\section*{Logarithmic charging during soft reset}

\subsection*{Statement}

A floating diffusion of constant capacitance $C$ is connected to the source of an n-channel reset transistor. The drain is held at the potential $V_D$, and the gate is held at a constant potential during the reset pulse. All potentials are measured from the transistor's bulk, $q>0$ is the elementary charge, and a current $I$ is positive when it flows from the drain through the channel into the node. The thermal voltage is $U_T=k_BT/q$.

If the transistor is in weak inversion when the pulse begins at $t=0$, and if the return flow of electrons from the drain is omitted, the node potential obeys
\begin{equation}
V(t)=V(0)+U_T\ln\left(1+\frac{t}{\tau}\right),\qquad
\tau=\frac{C\,U_T}{I(0)} .
\label{eq:result}
\end{equation}
Under these premises $V$ has no steady level. It passes every potential above $V(0)$ after a finite time. If the return flow is kept, a steady level exists, but it is the drain potential $V_D$ and does not depend on the gate potential. The gate determines how fast the node rises.

\subsection*{Premises}

\begin{enumerate}
\item The temperature $T$ is uniform, and electrons in the channel obey Boltzmann statistics.
\item The mobile charge is too small to influence the surface potential of the channel. This potential is therefore uniform from source to drain and is fixed by the gate and the bulk.
\item Electrons cross the channel by diffusion. At each instant the flow is the steady flow that belongs to the present value of $V$, and the charge stored in the channel is omitted from the charge balance.
\item The channel current is the sole current into the node. Photocurrent, leakage and noise are set to zero.
\item The pulse is rectangular. $V(0)$ is the potential just after the leading edge of the gate pulse, and the end value is taken just before the trailing edge, so that capacitive steps from the gate lie outside the interval considered.
\item $V(0)<V_D$.
\end{enumerate}

\subsection*{Proof}

\paragraph{Channel current.}
Let $Q(x)$ be the magnitude of the mobile charge per unit area at the distance $x$ from the source, in a channel of width $W$ and length $L$. Raising the potential of a contact lowers the electrochemical potential of its electrons. By premises 1 and 2 the charge densities at the two ends are
\begin{equation}
Q(0)=Q_G\,e^{-V/U_T},\qquad Q(L)=Q_G\,e^{-V_D/U_T},
\label{eq:ends}
\end{equation}
where $Q_G$ depends on the gate potential but not on $V$ or $V_D$. With the diffusion coefficient $D$, the steady current is $I=-WD\,dQ/dx$. It has the same value at every $x$, so $Q$ is linear in $x$ and
\begin{equation}
I=\frac{WD}{L}\left[Q(0)-Q(L)\right]
 =I_G\left(e^{-V/U_T}-e^{-V_D/U_T}\right),\qquad
I_G=\frac{WD\,Q_G}{L}.
\label{eq:current}
\end{equation}
For $V<V_D$ the electrons diffuse from the node to the drain. The node loses negative charge, its potential rises, and $I$ is positive, in agreement with the sign convention.

The exponent contains $V/U_T$ without a gate slope factor, because $V$ is the source potential measured from the bulk and the surface potential does not follow it. The gate acts through $I_G$ alone.

As $V$ rises, $Q(0)$ falls. The density at the drain end is smaller than $Q(0)$ as long as $V<V_D$. A channel whose mobile charge satisfies premise 2 at $t=0$ therefore satisfies it during the whole rise.

\paragraph{Charge balance.}
Premise 4 gives $C\,dV/dt=I$. Omitting the return flow means deleting the term with $V_D$ in equation (\ref{eq:current}). Then $I(0)=I_G\,e^{-V(0)/U_T}$, and
\begin{equation}
C\frac{dV}{dt}=I(0)\,\exp\left(-\frac{V-V(0)}{U_T}\right).
\label{eq:ode}
\end{equation}

\paragraph{Integration.}
Define the scaled rise $u=[V-V(0)]/U_T$, which vanishes at $t=0$. Division of equation (\ref{eq:ode}) by $C\,U_T$ gives
\begin{equation}
\frac{du}{dt}=\frac{e^{-u}}{\tau},\qquad \tau=\frac{C\,U_T}{I(0)} .
\end{equation}
The variables separate. Integration from the start of the pulse to the time $t$ yields
\begin{equation}
\int_0^{u}e^{u'}\,du'=e^{u}-1=\frac{t}{\tau}.
\label{eq:separated}
\end{equation}
Solving for $u$ and returning to $V$ gives equation (\ref{eq:result}). $\square$

\subsection*{Absence of a steady level set by the gate}

Let $V^*$ be any potential above $V(0)$. Equation (\ref{eq:separated}) gives the time at which the node passes it:
\begin{equation}
t^*=\tau\left[\exp\left(\frac{V^*-V(0)}{U_T}\right)-1\right].
\end{equation}
This time is finite for every $V^*$, so no potential bounds the rise. The current at time $t$ follows by inserting equation (\ref{eq:result}) into equation (\ref{eq:ode}):
\begin{equation}
I(t)=\frac{I(0)}{1+t/\tau}.
\label{eq:decay}
\end{equation}
It is positive at every finite time, and its integral over time grows without limit as the logarithm in equation (\ref{eq:result}).

The role of the gate becomes visible when $I(0)$ is expressed through $I_G$. Since $1/\tau=I_G\,e^{-V(0)/U_T}/(C\,U_T)$, equation (\ref{eq:result}) can be written for $t>0$ as
\begin{equation}
V(t)=U_T\ln\left(\frac{I_G\,t}{C\,U_T}\right)
+U_T\ln\left(1+\frac{\tau}{t}\right).
\label{eq:moving}
\end{equation}
The second term tends to zero for $t\to\infty$. The first term does not contain $V(0)$ and contains the gate and the time through the product $I_G\,t$. Multiplying $I_G$ by a factor $\lambda$ shifts this term by $U_T\ln\lambda$, exactly as multiplying the elapsed time by $\lambda$ does. The gate thus selects a level that moves with time.

\subsection*{Memory of the starting potential}

Two resets with the same gate potential and duration but slightly different starting potentials end at different potentials. With $I_G$ fixed, equation (\ref{eq:result}) is equivalent to
\begin{equation}
e^{V(t)/U_T}=e^{V(0)/U_T}+\frac{I_G\,t}{C\,U_T}.
\end{equation}
Differentiation with respect to $V(0)$ at fixed $t$ gives
\begin{equation}
\frac{\partial V(t)}{\partial V(0)}
=\frac{e^{V(0)/U_T}}{e^{V(t)/U_T}}
=\frac{1}{1+t/\tau}.
\label{eq:lag}
\end{equation}
This is the fraction of a small initial difference that remains at the end of the pulse. The change of $\tau$ with $V(0)$ is included, because $I_G$ and not $I(0)$ was held fixed.

\subsection*{Effect of the return flow from the drain}

Now keep both terms of equation (\ref{eq:current}). Let
\begin{equation}
I_F=I_G\,e^{-V(0)/U_T},\quad
\tau=\frac{C\,U_T}{I_F},\quad
s=\frac{t}{\tau},\quad
y=e^{[V-V(0)]/U_T},\quad
\eta=e^{[V_D-V(0)]/U_T}.
\end{equation}
Here $I_F$ is the forward part of the initial current. It equals $I(0)$ when the return flow is omitted, so $\tau$ keeps its value from the preceding sections. Premise 6 means $\eta>1$. The charge balance becomes
\begin{equation}
\frac{dy}{ds}=1-\frac{y}{\eta},\qquad y(0)=1 .
\label{eq:linear}
\end{equation}
The difference $\eta-y$ obeys $d(\eta-y)/ds=-(\eta-y)/\eta$ and starts at $\eta-1$. It therefore decays exponentially, and
\begin{equation}
V(t)=V(0)+U_T\ln\left[\eta-(\eta-1)\,e^{-s/\eta}\right].
\label{eq:full}
\end{equation}
For $t\to\infty$ the bracket tends to $\eta$, hence $V\to V_D$. The gate enters through $\tau$ and has no influence on this limit. For $\eta\to\infty$ at fixed $s$ the bracket tends to $1+s$, which restores equation (\ref{eq:result}).

A bound on the difference between the two solutions follows from equation (\ref{eq:linear}). Since $y>0$, the slope $dy/ds$ is below 1, so $y\le 1+s$. Inserting this upper bound into the right-hand side and integrating gives
\begin{equation}
y\ge 1+s-\frac{1}{\eta}\left(s+\frac{s^2}{2}\right)
\ge (1+s)\left(1-\frac{s}{\eta}\right).
\end{equation}
Let $V_{\log}$ denote the potential from equation (\ref{eq:result}). For $s<\eta$, taking logarithms yields
\begin{equation}
0\le V_{\log}(t)-V(t)\le -U_T\ln\left(1-\frac{s}{\eta}\right).
\label{eq:bound}
\end{equation}

\subsection*{Numerical illustration}

Consider a model pixel with a floating diffusion of 1 fF and a reset pulse of 200 ns. The assumed parameters are a temperature of 300 K, a forward current of 10 nA at the start of the pulse, and a drain potential that lies 0.5 V above $V(0)$. The transistor is assumed to satisfy the weak-inversion premises at this current.

The thermal voltage is 25.9 mV, and the time constant is
\begin{equation}
\tau=\frac{C\,U_T}{I_F},
\end{equation}
which evaluates to 2.59 ns. The pulse therefore lasts 77.4 time constants. Equation (\ref{eq:result}) gives a rise of 113 mV, which corresponds to the removal of $C[V(t)-V(0)]/q$, or 704 electrons, from the node. By equation (\ref{eq:decay}) the current has fallen to 0.128 nA at the end of the pulse.

The same formula gives the rise for a pulse of one quarter and of four times the duration:

\begin{center}
\begin{tabular}{cc}
\hline
Pulse duration (ns) & Rise $V(t)-V(0)$ (mV) \\
\hline
50 & 77.9 \\
200 & 113 \\
800 & 148 \\
\hline
\end{tabular}
\end{center}

The node is still rising when the pulse ends, and its final potential depends on the pulse duration. By equation (\ref{eq:lag}), a small difference in starting potential is reduced to a fraction 0.0128 of its initial value.

With the assumed drain potential, the bound in equation (\ref{eq:bound}) evaluates to 8.0 × 10⁻⁹ V for the 200 ns pulse. The time constant $\eta\tau$ with which $y$ approaches its steady value $\eta$ is 0.649 s. In this model the pulse ends long before the node reaches the drain potential, and the rise during the pulse is logarithmic to within the stated bound.

The passage from the logarithmic rise to the steady level $V_D$, described by equation (\ref{eq:full}), is plotted for a gate held on far beyond the 200 ns pulse, with $C$ = 1 fF, $T$ = 300 K and $V_D-V(0)$ = 0.5 V held fixed. For $I_F$ = 10 nA the full solution follows equation (\ref{eq:result}) until it nears the drain potential, where it levels off while the logarithmic law continues to rise. A gate potential that lowers $I_F$ to 0.1 nA delays the rise but leads to the same final level.

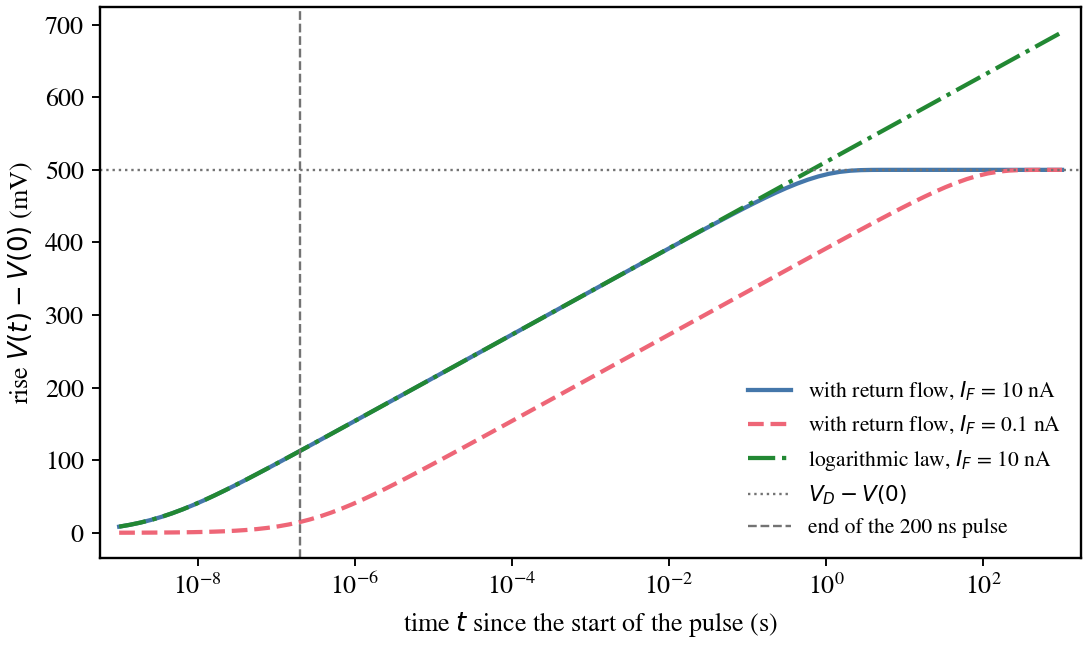

